# A constant left by a cancelled pole

In massless QED, Larin's nonsinglet axial current replaces $\gamma^\mu\gamma_5$ by an antisymmetrized product of three gamma matrices. Below is the ultraviolet part of its one-loop vertex in Feynman gauge, beside that of the vector current. The fermion momentum is $p$, the momentum transfer $q=0$, the $\overline{\mathrm{MS}}$ scale $\mu$.

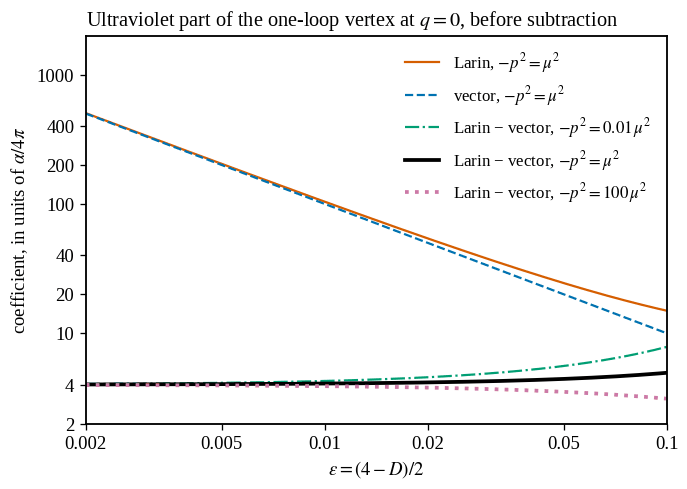

**1. What do the orange and blue curves share at small $\varepsilon$?**

Both fall by a decade per decade in $\varepsilon$: a simple pole. They merge towards the left, so the residues are equal and one field renormalization removes both poles.

**2. Does their difference vanish too?**

No. Only the ratio tends to one; the black curve levels off at a height $h$. The remaining finite part is common to both currents at $D=4$, so after minimal subtraction the axial current needs the factor $Z_5=1-h\,\alpha/4\pi$ to restore the chiral Ward identity. Read $h$ at the left edge.

**3. Why can one constant serve all three momenta?**

The Dirac algebra differs by $O(\varepsilon)$, which multiplies the pole and a factor $(-p^2/\mu^2)^{-\varepsilon}$. At the right edge, teal over pink should therefore be $(10^4)^{0.1}\approx2.5$, as the curves confirm. As $\varepsilon\to0$ this ratio tends to one, leaving a momentum-independent $h$.